H₂, stretched by hand: one fixed Gaussian per atom, local-density exchange, no correlation. The exchange energy is summed on points that ride with the nuclei. Each point has a weight, the share of space its atom claims there, and the shares shift as the bond stretches. I plotted the exchange pull with and without the terms for that shift.

The bond should settle where a pull meets the black push. The dashed and blue lines meet it at very different lengths.

First suspicion: too few points. The finer grid has 19,600 per atom instead of 1,440, so a sampling error should shrink and the red squares should drop towards the blue line.

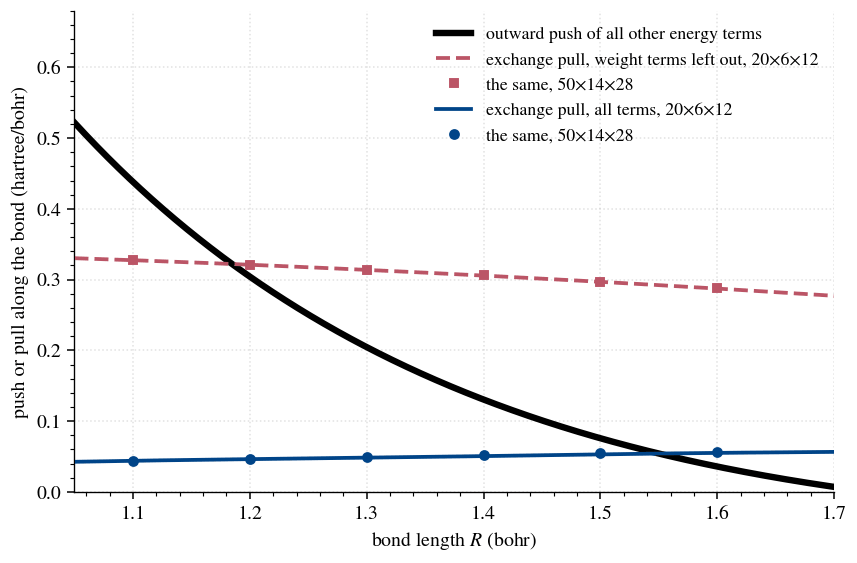

See where the squares sit. The gap isn't sampling error, and both pulls are converged. But convergence doesn't say which one is right. Two explanations remain:

- **A.** The dashed pull lacks a real part of the energy's slope.
- **B.** The dashed pull is complete, and my weight terms add something false, perhaps through a coding error.

More points can't separate these. Energies can, because they need no derivative code. I want two bond lengths between the crossings, where the net force has opposite signs in the two cases: 1.2 and 1.5 bohr will do.

Quick sum, taking the force at the midpoint, 1.35 bohr, as the average. Black reads about 0.17, blue 0.05, dashed 0.31 hartree/bohr.

$$\text{A: } \Delta E \approx -(0.17-0.05)\times 0.3 \approx -0.036\ \text{hartree}$$

$$\text{B: } \Delta E \approx -(0.17-0.31)\times 0.3 \approx +0.042\ \text{hartree}$$

Opposite signs, so even a rough midpoint estimate is enough.

**Plan:** compute the total energy at both lengths, recalculating the weights each time, and subtract. A fall supports A, a rise B. I expect a fall: the shares enter the energy, so their change belongs in its slope. The measured bond length can't referee, since a model this crude could miss it even with a perfect derivative.